\section{The Marzlin--Sanders dual Hamiltonian}

\subsection{Premises and statement}

Let $H_a(t)$ be a Hermitian operator on a Hilbert space of finite dimension, continuously differentiable for $0\le t\le T$, with no degenerate eigenvalue in this interval. Its eigenvalues $E_n(t)$ and orthonormal eigenvectors $|n_a(t)\rangle$ can then be chosen continuously differentiable. With a dot for $d/dt$, the eigenvectors and the unitary propagator $U_a(t)$ obey
\begin{equation}
H_a|n_a\rangle=E_n|n_a\rangle,\qquad
i\hbar\,\dot U_a=H_aU_a,\qquad U_a(0)=1 .
\label{eq:ms-a}
\end{equation}
For any system of this kind, with levels $\varepsilon_n$, eigenvectors $|n(t)\rangle$ and propagator $U$, we define the adiabaticity parameters and the fidelities
\begin{equation}
\eta_{mn}(t)=\hbar\left|\frac{\langle m|\dot n\rangle}{\varepsilon_m-\varepsilon_n}\right|\quad(m\ne n),
\qquad
f_n(t)=\bigl|\langle n(t)|U(t)|n(0)\rangle\bigr| .
\label{eq:ms-def}
\end{equation}
Thus $f_n^2$ is the probability that a system started in level $n$ is found in that level at time $t$. Neither quantity depends on the phases of the eigenvectors: a time-dependent phase factor multiplies $|\dot n\rangle$ by that factor and adds a multiple of $|n\rangle$, which is orthogonal to $|m\rangle$.

A \emph{slow family} is a set of Hamiltonians $H_a(t)=\mathcal H(s)$, with $s=t/T$, in which $\mathcal H$ is independent of $T$, twice continuously differentiable and nondegenerate on $0\le s\le1$. Its eigenvectors are written $|n;s\rangle$, and a prime denotes $d/ds$. Since $d/dt=T^{-1}d/ds$ and the gaps have a positive minimum, all $\eta_{mn}$ of a slow family are of order $1/T$. We call the evolution of level $n$ \emph{adiabatic} if $f_n\to1$ at every fixed $s$ as $T\to\infty$.

The Marzlin--Sanders dual of system $a$ is the system $b$ with the Hamiltonian
\begin{equation}
H_b(t)=-U_a^\dagger(t)\,H_a(t)\,U_a(t).
\label{eq:ms-dual}
\end{equation}
We shall prove in two ways that its levels, propagator, adiabaticity parameters and fidelities are
\begin{equation}
\varepsilon_n^b=-E_n,\qquad U_b=U_a^\dagger,\qquad
\eta^b_{mn}=\eta^a_{mn},\qquad
f_n^b(t)=\bigl|\langle n_a(t)|n_a(0)\rangle\bigr| .
\label{eq:ms-result}
\end{equation}

If $a$ is a slow family, these relations give
\begin{equation}
\eta^b_{mn}=O(1/T),\qquad
f_n^b(sT)=\bigl|\langle n;s|n;0\rangle\bigr|\quad\text{for every }T .
\label{eq:ms-slow}
\end{equation}
By the condition for equality in the Cauchy--Schwarz inequality, the overlap of two unit vectors has modulus less than one unless they differ by a phase factor. Level $n$ of the dual therefore fails to be adiabatic whenever $|n;s\rangle$ leaves its initial ray, although every $\eta^b_{mn}$ tends to zero. Smallness of the parameters $\eta_{mn}$ is consequently not a sufficient condition for adiabatic evolution.

\subsection{First derivation: operator identities}

\paragraph{Propagator.}
The adjoint of the Schr\"odinger equation in \eqref{eq:ms-a} is $-i\hbar\,\dot U_a^\dagger=U_a^\dagger H_a$. Changing the sign and inserting $U_aU_a^\dagger=1$ on the right, we find
\begin{equation}
i\hbar\,\dot U_a^\dagger=-U_a^\dagger H_a
=\bigl(-U_a^\dagger H_aU_a\bigr)U_a^\dagger=H_bU_a^\dagger .
\label{eq:ms-adj}
\end{equation}
This is the Schr\"odinger equation of system $b$, and $U_a^\dagger(0)=1$ is the initial value of its propagator. A linear differential equation with continuous coefficients has a unique solution for a given initial value, so $U_b=U_a^\dagger$.

\paragraph{Levels.}
Define $|n_b(t)\rangle=U_a^\dagger(t)|n_a(t)\rangle$. These vectors are orthonormal because $U_a$ is unitary, and
\begin{equation}
H_b|n_b\rangle=-U_a^\dagger H_a|n_a\rangle=-E_n|n_b\rangle .
\label{eq:ms-levels}
\end{equation}
The levels of the dual are thus $-E_n$, and each gap has the same magnitude as in system $a$. We label the levels of $b$ by this correspondence, so their order in energy is reversed. At $t=0$ the two systems have the same eigenvectors, $|n_b(0)\rangle=|n_a(0)\rangle$.

\paragraph{Adiabaticity parameters.}
The product rule and \eqref{eq:ms-adj} give
\begin{equation}
|\dot n_b\rangle=\frac{i}{\hbar}U_a^\dagger H_a|n_a\rangle+U_a^\dagger|\dot n_a\rangle
=\frac{i}{\hbar}E_n|n_b\rangle+U_a^\dagger|\dot n_a\rangle .
\end{equation}
Taking the scalar product with $\langle m_b|=\langle m_a|U_a$ yields
\begin{equation}
\langle m_b|\dot n_b\rangle=\frac{i}{\hbar}E_n\,\delta_{mn}+\langle m_a|\dot n_a\rangle .
\label{eq:ms-coupling}
\end{equation}
For $m\ne n$ the first term is absent. The numerators in \eqref{eq:ms-def} are then equal for the two systems and the denominators differ in sign, so $\eta^b_{mn}=\eta^a_{mn}$ at each instant.

\paragraph{Fidelity.}
A dual system started in $|n_b(0)\rangle$ is in the state $U_a^\dagger(t)|n_a(0)\rangle$ at time $t$. Its amplitude in the instantaneous eigenvector $|m_b(t)\rangle$ is
\begin{equation}
\langle m_b(t)|U_b(t)|n_b(0)\rangle
=\langle m_a(t)|U_aU_a^\dagger|n_a(0)\rangle
=\langle m_a(t)|n_a(0)\rangle .
\label{eq:ms-amp}
\end{equation}
The modulus of the element $m=n$ is the last relation of \eqref{eq:ms-result}, which completes the proof.

\paragraph{The dual of a slow family.}
For any differentiable operator $X(t)$, Eqs.~\eqref{eq:ms-a} and \eqref{eq:ms-adj} give
\begin{equation}
\frac{d}{dt}\bigl(U_a^\dagger XU_a\bigr)=U_a^\dagger\Bigl(\dot X+\frac{i}{\hbar}[H_a,X]\Bigr)U_a .
\end{equation}
Apply this twice to \eqref{eq:ms-dual}, with $H_a=\mathcal H(s)$. The commutator vanishes in the first step, in which $X=H_a$, and we obtain
\begin{equation}
\frac{dH_b}{ds}=-U_a^\dagger\mathcal H'U_a,\qquad
\frac{d^2H_b}{ds^2}=-U_a^\dagger\Bigl(\mathcal H''+\frac{iT}{\hbar}[\mathcal H,\mathcal H']\Bigr)U_a .
\label{eq:ms-second}
\end{equation}
Differentiating the eigenvalue equation gives $\langle m;s|\mathcal H'|n;s\rangle=(E_n-E_m)\langle m;s|\partial_s|n;s\rangle$ for $m\ne n$, and hence
\begin{equation}
\langle m;s|[\mathcal H,\mathcal H']|n;s\rangle=-(E_m-E_n)^2\,\langle m;s|\partial_s|n;s\rangle .
\end{equation}
Wherever the ray of an eigenvector moves, the commutator is nonzero, and the norm of $d^2H_b/ds^2$ grows in proportion to $T$ at large $T$. The Hamiltonians $H_b$ then cannot be one fixed function of $s$: the dual of such a slow family is not a slow family.

\subsection{Second derivation: amplitudes in the moving eigenbasis}

This route starts again from the definition \eqref{eq:ms-dual} and takes no result from the first. It sets up the coupled equations for the level amplitudes of the dual and solves them, and the propagator is obtained last.

\paragraph{Amplitude equations.}
Differentiating $\langle m|n\rangle=\delta_{mn}$ shows that the coupling matrix $B_{mn}=\langle m|\dot n\rangle$ of any system is anti-Hermitian. Its diagonal elements are imaginary, and multiplying $|n\rangle$ by the phase factor $\exp(-\int_0^tB_{nn}\,dt')$ removes them. We adopt this parallel-transport convention, $B_{nn}=0$, and expand a state as
\begin{equation}
|\psi(t)\rangle=\sum_lc_l(t)\exp\Bigl(-\frac{i}{\hbar}\int_0^t\varepsilon_l\,dt'\Bigr)|l(t)\rangle .
\label{eq:ms-expand}
\end{equation}
In the Schr\"odinger equation the derivatives of the exponentials cancel the terms $\varepsilon_l$ produced by the Hamiltonian. Projecting the remainder on $\langle m|$ gives
\begin{equation}
\dot c_m=-\sum_{l\ne m}B_{ml}\,e^{i\Phi_{ml}}c_l,\qquad
\Phi_{ml}(t)=\frac1\hbar\int_0^t(\varepsilon_m-\varepsilon_l)\,dt' .
\label{eq:ms-c}
\end{equation}

For system $a$ write $A_{ml}=\langle m_a|\dot l_a\rangle$ and $\varphi_n=\hbar^{-1}\int_0^tE_n\,dt'$, and let $C_{nk}(t)$ be the amplitude $c_n$ of the solution that starts in level $k$. Then
\begin{equation}
U_a|k_a(0)\rangle=\sum_nC_{nk}\,e^{-i\varphi_n}|n_a(t)\rangle ,
\label{eq:ms-Ua}
\end{equation}
and \eqref{eq:ms-c} becomes the matrix equation
\begin{equation}
\dot C=-KC,\qquad K_{ml}=A_{ml}\,e^{i(\varphi_m-\varphi_l)},\qquad C(0)=1 .
\label{eq:ms-C}
\end{equation}
Since $K^\dagger=-K$, the product $C^\dagger C$ is constant, and $C$ is unitary.

\paragraph{Levels and couplings of the dual.}
Take the vectors $|k_a(0)\rangle$ as a fixed basis. Inserting \eqref{eq:ms-Ua} and its adjoint into \eqref{eq:ms-dual}, we find that the factors $e^{\pm i\varphi_n}$ cancel:
\begin{equation}
\langle j_a(0)|H_b|k_a(0)\rangle=-\sum_nC_{nj}^*E_nC_{nk}=-(C^\dagger EC)_{jk},
\label{eq:ms-diag}
\end{equation}
where $E$ is the diagonal matrix of the $E_n$. This is a unitary diagonalisation of $H_b$. The levels are $-E_n$, and the eigenvectors are the columns of $C^\dagger$,
\begin{equation}
|\tilde n_b(t)\rangle=\sum_kC_{nk}^*(t)\,|k_a(0)\rangle .
\label{eq:ms-tilde}
\end{equation}
The adjoint of \eqref{eq:ms-C} is $\dot C^\dagger=C^\dagger K$, so the coupling matrix of these vectors is
\begin{equation}
B^b_{ml}=\langle\tilde m_b|\frac{d}{dt}|\tilde l_b\rangle=(C\dot C^\dagger)_{ml}=K_{ml} .
\label{eq:ms-Bb}
\end{equation}
Its diagonal vanishes, so the vectors \eqref{eq:ms-tilde} already obey the parallel-transport convention. Because $|K_{ml}|=|A_{ml}|$ and the gaps have equal magnitudes, $\eta^b_{ml}=\eta^a_{ml}$.

\paragraph{Solution of the dual's equations.}
The levels $-E_n$ give $\Phi^b_{ml}=-(\varphi_m-\varphi_l)$. In \eqref{eq:ms-c} this phase cancels the one carried by the coupling \eqref{eq:ms-Bb}, leaving $B^b_{ml}e^{i\Phi^b_{ml}}=A_{ml}$. The matrix $D$ of the dual's amplitudes, defined in the same way as $C$, therefore obeys
\begin{equation}
\dot D=-AD,\qquad D(0)=1 ,
\label{eq:ms-D}
\end{equation}
an equation from which the energies have disappeared. To solve it, consider the overlaps $S_{mk}(t)=\langle m_a(t)|k_a(0)\rangle$. Completeness of the instantaneous eigenvectors and the relation $\langle\dot m_a|l_a\rangle=-A_{ml}$ give
\begin{equation}
\dot S_{mk}=\sum_l\langle\dot m_a|l_a\rangle\langle l_a|k_a(0)\rangle=-\sum_lA_{ml}S_{lk},\qquad S(0)=1 .
\end{equation}
The matrices $S$ and $D$ satisfy the same linear equation with the same initial value, so $D=S$. In particular,
\begin{equation}
f_n^b=|D_{nn}|=\bigl|\langle n_a(t)|n_a(0)\rangle\bigr| .
\end{equation}

\paragraph{Propagator.}
Let $\varphi$ be the diagonal matrix of the $\varphi_n$. In the fixed basis, Eq.~\eqref{eq:ms-Ua} and the corresponding expansion of $U_b|k_a(0)\rangle$ in the vectors \eqref{eq:ms-tilde} read
\begin{equation}
U_a=S^\dagger e^{-i\varphi}C,\qquad U_b=C^\dagger e^{i\varphi}D=C^\dagger e^{i\varphi}S .
\end{equation}
The second matrix is the adjoint of the first, and all of \eqref{eq:ms-result} is proved again. Equation \eqref{eq:ms-tilde} also gives $|\langle\tilde n_b(t)|\tilde n_b(0)\rangle|=|C_{nn}|=f_n^a$. Thus, when $a$ is adiabatic, the eigenvectors of $b$ stay close to their initial rays.

\paragraph{The term that the parameters $\eta_{mn}$ do not control.}
Put $q_{ml}=B_{ml}/\dot\Phi_{ml}$, so that $|q_{ml}|=\eta_{ml}$, and let the Hamiltonian be twice continuously differentiable. Since $B_{ml}e^{i\Phi_{ml}}=-iq_{ml}\,d(e^{i\Phi_{ml}})/dt$, integration of \eqref{eq:ms-c} by parts gives
\begin{equation}
c_m(t)-c_m(0)=i\sum_{l\ne m}\Bigl\{\bigl[q_{ml}e^{i\Phi_{ml}}c_l\bigr]_0^t
-\int_0^te^{i\Phi_{ml}}\bigl(\dot q_{ml}c_l+q_{ml}\dot c_l\bigr)dt'\Bigr\}.
\end{equation}
For a normalised state $|c_l|\le1$, and \eqref{eq:ms-c} implies $|\dot c_l|\le\sum_k|B_{lk}|$. Hence
\begin{equation}
|c_m(t)-c_m(0)|\le\sum_{l\ne m}\Bigl\{\eta_{ml}(t)+\eta_{ml}(0)
+\int_0^t\eta_{ml}\sum_k|B_{lk}|\,dt'+\int_0^t|\dot q_{ml}|\,dt'\Bigr\}.
\label{eq:ms-bound}
\end{equation}
In a slow family $B$ and $q$ are of order $1/T$, while $\dot q$ is of order $1/T^2$. Each term is then of order $1/T$, and the choice $c_m(0)=1$ gives $f_m^a\to1$, which is the adiabatic theorem for system $a$.

For the dual the first three terms have the same values as for $a$. In the fourth,
\begin{equation}
q^b_{ml}=-q^a_{ml}\,e^{i(\varphi_m-\varphi_l)},\qquad
\dot q^b_{ml}=-\bigl(\dot q^a_{ml}+iA_{ml}\bigr)e^{i(\varphi_m-\varphi_l)} .
\end{equation}
The contribution of $\dot q^a_{ml}$ to the integral is of order $1/T$, so
\begin{equation}
\lim_{T\to\infty}\int_0^T|\dot q^b_{ml}|\,dt=\int_0^1\bigl|\langle m;s|\partial_s|l;s\rangle\bigr|\,ds .
\label{eq:ms-var}
\end{equation}
This limit is fixed by the path of the eigenvectors of $a$. The bound \eqref{eq:ms-bound} thus holds for both systems, but for a level whose eigenvector moves it does not tend to zero in the dual.

\subsection{A rotating spin 1 and its dual}

We model an $F=1$ hyperfine level of rubidium by three states with the linear Zeeman coupling $g_F\mu_B\mathbf B\cdot\mathbf F$, where $\mathbf F$ is the dimensionless spin-1 operator. Let $\mathbf e$ be the unit vector along $g_F\mathbf B$, and let $\Omega=|g_F|\mu_B|\mathbf B|/\hbar$ be constant. The field precesses about the $z$ axis:
\begin{equation}
H_a=\hbar\Omega\,\mathbf e(t)\cdot\mathbf F,\qquad
\mathbf e(t)=(\sin\theta\cos\omega t,\ \sin\theta\sin\omega t,\ \cos\theta),
\end{equation}
with $0<\theta<\pi$ and $0<\omega<\Omega$. Half a turn, $T=\pi/\omega$, defines a slow family. Write $\mathbf e_0=\mathbf e(0)$, and let $|M\rangle$, with $M=0,\pm1$, be the eigenvectors of $\mathbf e_0\cdot\mathbf F$ obtained by applying $e^{-i\theta F_y}$ to the standard eigenvectors of $F_z$. The levels are $E_M=\hbar\Omega M$, and the parallel-transported eigenvectors are $e^{iM\omega t\cos\theta}e^{-i\omega tF_z}|M\rangle$.

The matrix elements $\langle M+1|F_z|M\rangle=-\sin\theta/\sqrt2$ give, for neighbouring levels,
\begin{equation}
A_{M+1,M}=\frac{i\omega\sin\theta}{\sqrt2}\,e^{-i\omega t\cos\theta},\qquad
\eta=\frac{\omega\sin\theta}{\sqrt2\,\Omega},
\label{eq:ms-eta}
\end{equation}
while the levels $M=1$ and $M=-1$ are not coupled directly. In the frame that rotates with the field the Hamiltonian is constant and equals $\hbar(\Omega\mathbf e_0-\omega\hat{\mathbf z})\cdot\mathbf F=\hbar\Lambda\,\mathbf k\cdot\mathbf F$, with a unit vector $\mathbf k$. Therefore
\begin{equation}
U_a=e^{-i\omega tF_z}e^{-i\Lambda t\,\mathbf k\cdot\mathbf F},\qquad
\Lambda=\sqrt{\Omega^2-2\Omega\omega\cos\theta+\omega^2},
\label{eq:ms-spinU}
\end{equation}
and the angle $\delta$ between $\mathbf k$ and $\mathbf e_0$ obeys $\sin\delta=\omega\sin\theta/\Lambda$ and $\cos\delta=(\Omega-\omega\cos\theta)/\Lambda$.

A rotation through an angle $\alpha$ about an axis inclined at $\beta$ to $\mathbf e_0$ displaces $\mathbf e_0$ by an angle $\gamma$ with $\cos\gamma=\cos^2\beta+\sin^2\beta\cos\alpha$. Equivalently, $x\equiv\sin^2(\gamma/2)=\sin^2\beta\,\sin^2(\alpha/2)$. The diagonal elements of the spin-1 rotation matrix have the moduli $|d^1_{MM}(\gamma)|$, which are $(1+\cos\gamma)/2$ for $M=\pm1$ and $|\cos\gamma|$ for $M=0$. For system $a$ the rotation that enters the fidelity is $e^{-i\Lambda t\,\mathbf k\cdot\mathbf F}$, and for system $b$, by \eqref{eq:ms-result}, it is $e^{i\omega tF_z}$. Thus
\begin{equation}
f_{\pm1}=1-x,\quad f_0=|1-2x|,\qquad
x_a=\sin^2\delta\,\sin^2\frac{\Lambda t}{2},\quad
x_b=\sin^2\theta\,\sin^2\frac{\omega t}{2}.
\label{eq:ms-spinf}
\end{equation}
The loss $1-f^a_{\pm1}$ is at most $\sin^2\delta$, which vanishes as $\omega\to0$, whereas $1-f^b_{\pm1}$ reaches $\sin^2\theta$ at $t=T$ for every $\omega$.

Inserting \eqref{eq:ms-spinU} into \eqref{eq:ms-dual} gives the dual explicitly:
\begin{equation}
H_b=-\hbar\Omega\;e^{i\Lambda t\,\mathbf k\cdot\mathbf F}\,(\mathbf e_0\cdot\mathbf F)\,e^{-i\Lambda t\,\mathbf k\cdot\mathbf F} .
\end{equation}
It describes a reversed field of the same strength, precessing about $\mathbf k$ with angular velocity $-\Lambda$ on a cone of half-angle $\delta$. Equation \eqref{eq:ms-eta}, applied to this cone, gives $\Lambda\sin\delta/(\sqrt2\,\Omega)$, which is again $\eta$. In the frame that rotates with this field the Hamiltonian is $\hbar(\Lambda\mathbf k-\Omega\mathbf e_0)\cdot\mathbf F=-\hbar\omega F_z$, which reproduces $x_b$. The components of $\Lambda\mathbf k-\Omega\mathbf e_0$ along and across $\mathbf k$ are the detuning and the Rabi frequency,
\begin{equation}
\Delta=\Lambda-\Omega\cos\delta=\frac{\omega(\omega-\Omega\cos\theta)}{\Lambda},\qquad
\Omega_R=\Omega\sin\delta=\frac{\Omega\omega\sin\theta}{\Lambda},
\end{equation}
and they satisfy $\Delta^2+\Omega_R^2=\omega^2$. As $\omega\to0$, the ratio $\Delta/\Omega_R$ tends to $-\cot\theta$ and the pulse area $\Omega_RT$ tends to $\pi\sin\theta$. 

For neighbouring levels the last integral in \eqref{eq:ms-bound}, taken up to $t=T$, follows from \eqref{eq:ms-eta} as
\begin{equation}
I_a=\pi\eta\,|\cos\theta|,\qquad
I_b=\frac{\pi\sin\theta}{\sqrt2}\Bigl(1-\frac{\omega}{\Omega}\cos\theta\Bigr).
\end{equation}
The first tends to zero with $\omega$, and the second tends to $\pi\sin\theta/\sqrt2$, in agreement with \eqref{eq:ms-var}.

For a numerical case take an assumed $|g_F|=0.5$, a field of $0.01$~mT and $\theta=\pi/3$. The model then has $\Omega/2\pi=70.0$~kHz, and three rotation rates give the following values.
\begin{center}
\begin{tabular}{cccccc}
\hline
$\omega/2\pi$ (kHz) & $\eta$ & $\sin^2\delta$ & $I_a$ & $I_b$ & $f^b_{\pm1}(T)$\\
\hline
$10$ & $0.0875$ & $0.0175$ & $0.137$ & $1.79$ & $0.250$\\
$1$ & $0.00875$ & $1.55 \times 10^{-4}$ & $0.0137$ & $1.91$ & $0.250$\\
$0.1$ & $8.75 \times 10^{-4}$ & $1.53 \times 10^{-6}$ & $0.00137$ & $1.92$ & $0.250$\\
\hline
\end{tabular}
\end{center}
In the middle row the dual's field precesses at $\Lambda/2\pi=69.5$~kHz on a cone with $\delta=0.0125$~rad, so that $\Omega_R/2\pi=0.872$~kHz and $\Delta/2\pi=-0.489$~kHz. A dual system started in $M=1$ has the populations $|d^1_{M1}|^2=(1-x_b)^2$, $2x_b(1-x_b)$ and $x_b^2$ in the levels $M=1,0,-1$. At $T=0.500$~ms these are $0.0625$, $0.3750$ and $0.5625$. System $a$, with the same $\eta$ and also started in $M=1$, keeps a population of at least $\cos^4\delta=0.99969$ in its initial level throughout.

The fidelity $f_{\pm1}$ of \eqref{eq:ms-spinf} is plotted against $s=t/T$ for both systems, with $\theta=\pi/3$ and $\Omega/2\pi=70.0$~kHz. In system $a$ it oscillates between $1$ and $1-\sin^2\delta$, and the dips become shallower as $\omega/2\pi$ is lowered from $30$ to $10$~kHz. The dual has the same $\eta$ at each rate, yet it follows a single curve for every $\omega$ and falls to $\cos^2\theta=0.250$ at $t=T$.

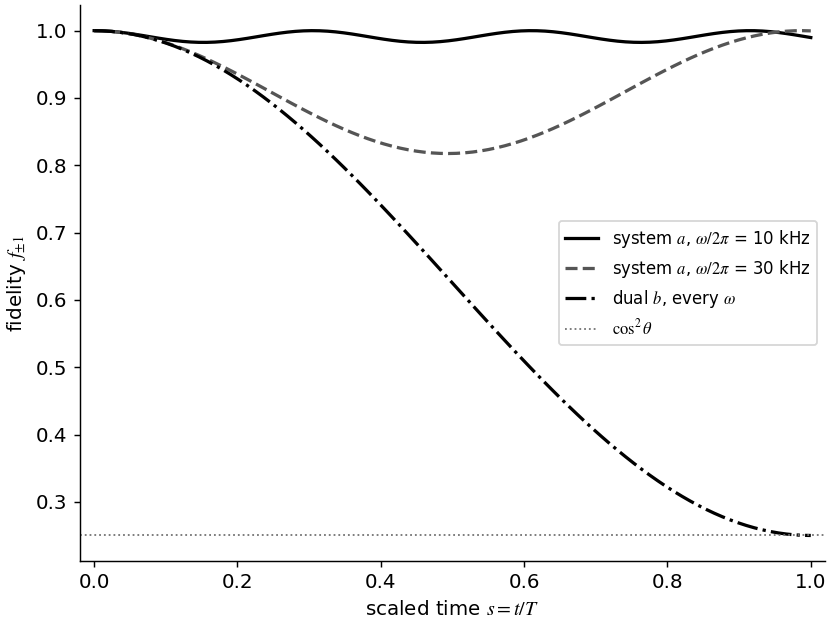

\subsection{What each route assumes}

Both routes assume unitary evolution under the Schr\"odinger equation, a common initial time for the two systems, and a dual built from the propagator of that same $H_a(t)$. Neither uses slowness to prove \eqref{eq:ms-result}. A slow family with a moving eigenvector is the additional premise that turns \eqref{eq:ms-result} into the counterexample \eqref{eq:ms-slow}.

The first route rests on the adjoint equation \eqref{eq:ms-adj} and on the uniqueness of its solution, for which a continuous $H_a$ suffices. It needs no phase convention and no sum over levels. Differentiable eigenvectors and nonzero gaps enter when the parameters $\eta_{mn}$ are compared, and a second derivative of the Hamiltonian enters in \eqref{eq:ms-second}. The statement about the fidelity therefore extends to a degenerate level. If $P_a(t)$ projects on an eigenspace of $H_a$, then $P_b=U_a^\dagger P_aU_a$ projects on the corresponding eigenspace of $H_b$, and $\|P_bU_b\psi\|=\|P_a(t)\psi\|$ for any initial state $\psi$.

The second route assumes a complete eigenbasis that is differentiable for all levels at once, since it expands the state in \eqref{eq:ms-expand} and inserts the completeness relation in the equation for $S$. The finite dimension allows these sums to be differentiated term by term. It fixes the phases by parallel transport and uses uniqueness for the amplitude equation \eqref{eq:ms-D}, without assuming a form for $U_b$. Its bound \eqref{eq:ms-bound} needs nonzero gaps and a second derivative of the Hamiltonian. Under these premises it identifies the cause of the failure: the couplings of the dual carry phases that cancel its dynamical phases, so that $q^b_{ml}$ has a modulus that tends to zero while its total variation tends to the limit \eqref{eq:ms-var}.